\section*{Ambipolar diffusion and diffusion potential in a copper deposition cell}

\subsection*{Problem}

Two flat, parallel copper electrodes bound a stagnant aqueous layer of copper sulfate. The anode lies at $x=0$ and the cathode at $x=L$. A constant current density $i$, counted positive from anode to cathode, flows until the concentration profile is steady. At time $t=0$ the current is switched off. Edge effects are excluded, so all quantities depend on $x$ and $t$ alone.

The given conditions are:
\begin{itemize}
\item temperature $T=300\ \mathrm{K}$ and layer thickness $L=200\ \mathrm{\mu m}$;
\item mean salt concentration $c_0=1\ \mathrm{mol/m^3}$;
\item current density $i=1.5\ \mathrm{A/m^2}$ before the interruption;
\item observation time $t_1=10\ \mathrm{s}$ after the interruption.
\end{itemize}

The model salt is fully dissociated into $\mathrm{Cu^{2+}}$ and $\mathrm{SO_4^{2-}}$, so that $z_+=2$, $z_-=-2$ and $\nu_+=\nu_-=1$. The ionic diffusion coefficients are assumed parameters of the model: $D_+=700\ \mathrm{\mu m^2/s}$ for the cation and $D_-=1100\ \mathrm{\mu m^2/s}$ for the anion. Copper ions carry the whole current through the electrode surfaces, and sulfate neither reacts nor crosses them. After the interruption no ion crosses them.

Find
\begin{enumerate}
\item[(a)] the ambipolar diffusion coefficient $D$;
\item[(b)] the steady concentrations at both electrodes and the limiting current density;
\item[(c)] the potential difference $\Delta\phi=\phi(L)-\phi(0)$ within the solution, split into its ohmic and diffusion parts, just before and just after the interruption;
\item[(d)] the diffusion potential at $t_1$.
\end{enumerate}

\subsection*{Results}

Let $c$ be the salt concentration, with $c_\pm=\nu_\pm c$ and $z_+\nu_+=-z_-\nu_-$. For an ideal dilute, electroneutral binary electrolyte with uniform $T$ and $D_\pm$, no reactions in the bulk and an incompressible velocity field $\mathbf v$,
\begin{equation}
\frac{\partial c}{\partial t}+\mathbf v\cdot\nabla c=D\,\nabla^2c,
\qquad
D=\frac{D_+D_-(z_+-z_-)}{z_+D_+-z_-D_-},
\label{eq:amb}
\end{equation}
at any current density $\mathbf i$. The potential gradient is
\begin{equation}
\nabla\phi=-\frac{\mathbf i}{\kappa}
-\frac{RT}{F}\,\frac{D_+-D_-}{z_+D_+-z_-D_-}\,\nabla\ln c,
\label{eq:phi}
\end{equation}
with the conductivity
\begin{equation}
\kappa=\frac{F^2}{RT}\,z_+\nu_+\,(z_+D_+-z_-D_-)\,c .
\label{eq:kappa}
\end{equation}

For the cell these relations give the following values.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value\\
\hline
(a) ambipolar coefficient $D$ & $856\ \mathrm{\mu m^2/s}$\\
(b) concentration at the anode & $1.56\ \mathrm{mol/m^3}$\\
(b) concentration at the cathode & $0.445\ \mathrm{mol/m^3}$\\
(b) limiting current density & $2.70\ \mathrm{A/m^2}$\\
(c) $\Delta\phi$ just before interruption & $-16.2\ \mathrm{mV}$\\
(c) ohmic part of it & $-12.6\ \mathrm{mV}$\\
(c) $\Delta\phi$ just after interruption & $-3.60\ \mathrm{mV}$\\
(d) $\Delta\phi$ at $t_1$ & $-0.313\ \mathrm{mV}$\\
\hline
\end{tabular}
\end{center}

\subsection*{Proof of the transport relations}

The Nernst--Planck flux of each ion, with the Nernst--Einstein relation for its mobility, is
\begin{equation}
\mathbf N_\pm=\nu_\pm\left[c\,\mathbf v-D_\pm\nabla c
-\frac{z_\pm D_\pm F}{RT}\,c\,\nabla\phi\right].
\label{eq:np}
\end{equation}
Each ion is conserved, $\partial c_\pm/\partial t=-\nabla\cdot\mathbf N_\pm$. Write $Y=\partial c/\partial t+\mathbf v\cdot\nabla c$ and $G=(F/RT)\,\nabla\cdot(c\nabla\phi)$. Since $\nabla\cdot\mathbf v=0$, division by $\nu_\pm$ leaves
\begin{equation}
Y=D_+\nabla^2c+z_+D_+G,
\qquad
Y=D_-\nabla^2c+z_-D_-G .
\label{eq:pair}
\end{equation}
Multiply the first equation by $-z_-D_-$ and the second by $z_+D_+$, then add. The terms in $G$ cancel:
\begin{equation}
(z_+D_+-z_-D_-)\,Y=D_+D_-(z_+-z_-)\,\nabla^2c .
\end{equation}
The factor on the left is positive because $z_-<0$, and division by it proves \eqref{eq:amb}. No condition on the current was imposed, so the current acts on $c$ through the boundary conditions.

The current density is $\mathbf i=F(z_+\mathbf N_++z_-\mathbf N_-)$. The convective terms cancel by electroneutrality, and \eqref{eq:np} gives
\begin{equation}
\mathbf i=-Fz_+\nu_+(D_+-D_-)\nabla c-\kappa\nabla\phi .
\end{equation}
Solving for $\nabla\phi$ and inserting \eqref{eq:kappa} in the concentration term proves \eqref{eq:phi}.

Inserting \eqref{eq:phi} in the anion flux yields the form needed at the electrodes:
\begin{equation}
\mathbf N_-=\nu_-c\,\mathbf v-\nu_-D\nabla c+\frac{t_-\mathbf i}{z_-F},
\qquad
t_-=\frac{-z_-D_-}{z_+D_+-z_-D_-}.
\label{eq:anion}
\end{equation}
With $t_+=1-t_-$, equation \eqref{eq:amb} also reads $D=t_+D_-+t_-D_+$. The ambipolar coefficient is therefore a weighted mean of the two ionic coefficients, each weighted by the transference number of the other ion.

\subsection*{Solution of the cell problem}

\paragraph{(a) Ambipolar coefficient.}
For the assumed ionic coefficients the denominator of \eqref{eq:amb} is
\[
z_+D_+-z_-D_-=3600\ \mathrm{\mu m^2/s},
\]
and therefore
\[
D=\frac{(700\ \mathrm{\mu m^2/s})(1100\ \mathrm{\mu m^2/s})\times4}
{3600\ \mathrm{\mu m^2/s}}
=856\ \mathrm{\mu m^2/s}.
\]

\paragraph{(b) Steady concentration profile.}
In the steady state with $\mathbf v=0$, equation \eqref{eq:amb} reduces to $d^2c/dx^2=0$, so $c$ is linear in $x$. Sulfate cannot cross the electrodes, hence $N_-=0$. Equation \eqref{eq:anion} then gives
\begin{equation}
\frac{dc}{dx}=\frac{t_-\,i}{z_-\nu_-FD}
=-\frac{i}{\nu_-FD_+(z_+-z_-)} .
\label{eq:slope}
\end{equation}
The anion coefficient has dropped out of the slope. The amount of sulfate is conserved, so the mean concentration stays $c_0$ and
\begin{equation}
c(x)=c_0\left[1+s\left(1-\frac{2x}{L}\right)\right],
\qquad
s=\frac{i}{i_{\lim}},
\qquad
i_{\lim}=\frac{2\nu_-FD_+(z_+-z_-)c_0}{L}.
\label{eq:profile}
\end{equation}
At $i=i_{\lim}$ the cathode concentration reaches zero. With $Fc_0=0.0965\ \mathrm{C/cm^3}$, $D_+/L=3.50\ \mathrm{\mu m/s}$ and $1\ \mathrm{(C/cm^3)(\mu m/s)}=1\ \mathrm{A/m^2}$,
\[
i_{\lim}=2\times4\times(0.0965\ \mathrm{C/cm^3})
(3.50\ \mathrm{\mu m/s})
=2.70\ \mathrm{A/m^2}.
\]
The applied current density is below this limit, and $s=0.555$. The electrode concentrations are
\[
c(0)=c_0(1+s)=1.56\ \mathrm{mol/m^3},
\qquad
c(L)=c_0(1-s)=0.445\ \mathrm{mol/m^3}.
\]

\paragraph{(c) Potential difference before and after the interruption.}
The potential $\phi$ refers to the solution, so the potential steps at the electrode surfaces are not part of $\Delta\phi$. Integration of \eqref{eq:phi} over the layer gives $\Delta\phi=\Delta\phi_{\mathrm{ohm}}+\Delta\phi_{\mathrm{diff}}$ with
\begin{equation}
\Delta\phi_{\mathrm{ohm}}=-\int_0^L\frac{i\,dx}{\kappa}
=-\frac{iL}{2s\kappa_0}\ln\frac{1+s}{1-s},
\label{eq:ohm}
\end{equation}
\begin{equation}
\Delta\phi_{\mathrm{diff}}=-\frac{RT}{F}\,
\frac{D_+-D_-}{z_+D_+-z_-D_-}\,\ln\frac{c(L)}{c(0)} .
\label{eq:diff}
\end{equation}
Here $\kappa_0$ is the conductivity at $c=c_0$. The thermal voltage is $RT/F=25.85\ \mathrm{mV}$, and \eqref{eq:kappa} gives $\kappa_0=26.9\ \mathrm{mS/m}$. The logarithm of the concentration ratio is $\ln[c(L)/c(0)]=-1.25$. The ohmic part is
\[
\Delta\phi_{\mathrm{ohm}}
=-\frac{(1.5\ \mathrm{A/m^2})(200\ \mathrm{\mu m})}
{2\times0.555\times(26.9\ \mathrm{mS/m})}\times1.25
=-12.6\ \mathrm{mV},
\]
where $1\ \mathrm{(A/m^2)\,\mu m/(mS/m)}=1\ \mathrm{mV}$. The diffusion part is
\[
\Delta\phi_{\mathrm{diff}}
=-(25.85\ \mathrm{mV})\times(-0.111)\times(-1.25)
=-3.60\ \mathrm{mV}.
\]
Their sum is $\Delta\phi=-16.2\ \mathrm{mV}$.

The condition $N_-=0$ supplies a second route to the sum. With $\mathbf v=0$ it makes the bracket in \eqref{eq:np} vanish for the anion, so that
\begin{equation}
\frac{d\phi}{dx}=-\frac{RT}{z_-F}\,\frac{d\ln c}{dx},
\qquad
\Delta\phi=-\frac{RT}{z_-F}\,\ln\frac{c(L)}{c(0)} .
\label{eq:total}
\end{equation}
For $z_-=-2$ this is half the thermal voltage times the logarithm, again $-16.2\ \mathrm{mV}$.

When the current is switched off, the ohmic term in \eqref{eq:phi} vanishes. The concentration profile at that instant is still \eqref{eq:profile}, so $\Delta\phi$ becomes $\Delta\phi_{\mathrm{diff}}=-3.60\ \mathrm{mV}$. It is negative because the assumed anion coefficient is the larger one: the dilute side, here the cathode side, has the lower potential.

\paragraph{(d) Decay of the diffusion potential.}
After the interruption $i=0$ and $N_-=0$ at both electrodes. Equation \eqref{eq:anion} then requires $\partial c/\partial x=0$ at $x=0$ and $x=L$. The cosine series of the initial profile has the coefficients
\begin{equation}
2\int_0^1(1-2y)\cos(n\pi y)\,dy=\frac{4\,[1-(-1)^n]}{n^2\pi^2},
\qquad n=1,2,\dots,
\end{equation}
where $y=x/L$. They vanish for even $n$. Each cosine decays according to \eqref{eq:amb}, which gives
\begin{equation}
c(x,t)=c_0\left[1+s\sum_{n\ \mathrm{odd}}\frac{8}{n^2\pi^2}
\cos\frac{n\pi x}{L}\;e^{-n^2t/\tau}\right],
\qquad
\tau=\frac{L^2}{\pi^2D}.
\label{eq:series}
\end{equation}
The time constant is
\[
\tau=\frac{(200\ \mathrm{\mu m})^2}{\pi^2\,(856\ \mathrm{\mu m^2/s})}
=4.74\ \mathrm{s}.
\]
For odd $n$ the cosine equals $1$ at the anode and $-1$ at the cathode. The electrode concentrations are therefore $c_0(1+m)$ and $c_0(1-m)$, with
\begin{equation}
m(t)=\frac{8s}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{e^{-n^2t/\tau}}{n^2}.
\end{equation}
At $t_1$ the term $n=1$ alone gives $m=0.05451$, and the sum gives $m=0.05451$. Equation \eqref{eq:diff} with the new concentration ratio yields
\[
\Delta\phi(t_1)=-\frac{RT}{F}\,
\frac{D_+-D_-}{z_+D_+-z_-D_-}\,\ln\frac{1-m}{1+m}
=-0.313\ \mathrm{mV}.
\]
The remaining diffusion potential is the fraction $0.0872$ of its value just after the interruption.

All the concentration profiles cross at the middle of the layer, where $c$ stays at $c_0$, while the electrode concentrations approach each other with time. The curves show $c(x,t)$ at the interruption and at three later times, the last being $t_1=10\ \mathrm{s}$, for $L=200\ \mathrm{\mu m}$, $c_0=1\ \mathrm{mol/m^3}$, a current density of $1.5\ \mathrm{A/m^2}$ before the interruption and the assumed ionic coefficients. The initial profile is straight, whereas the later ones meet both electrodes with zero slope.

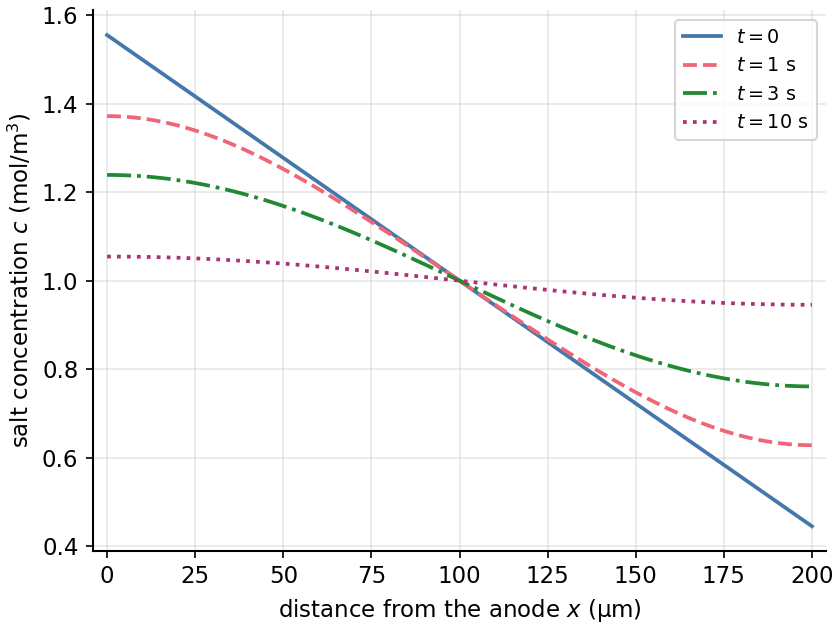

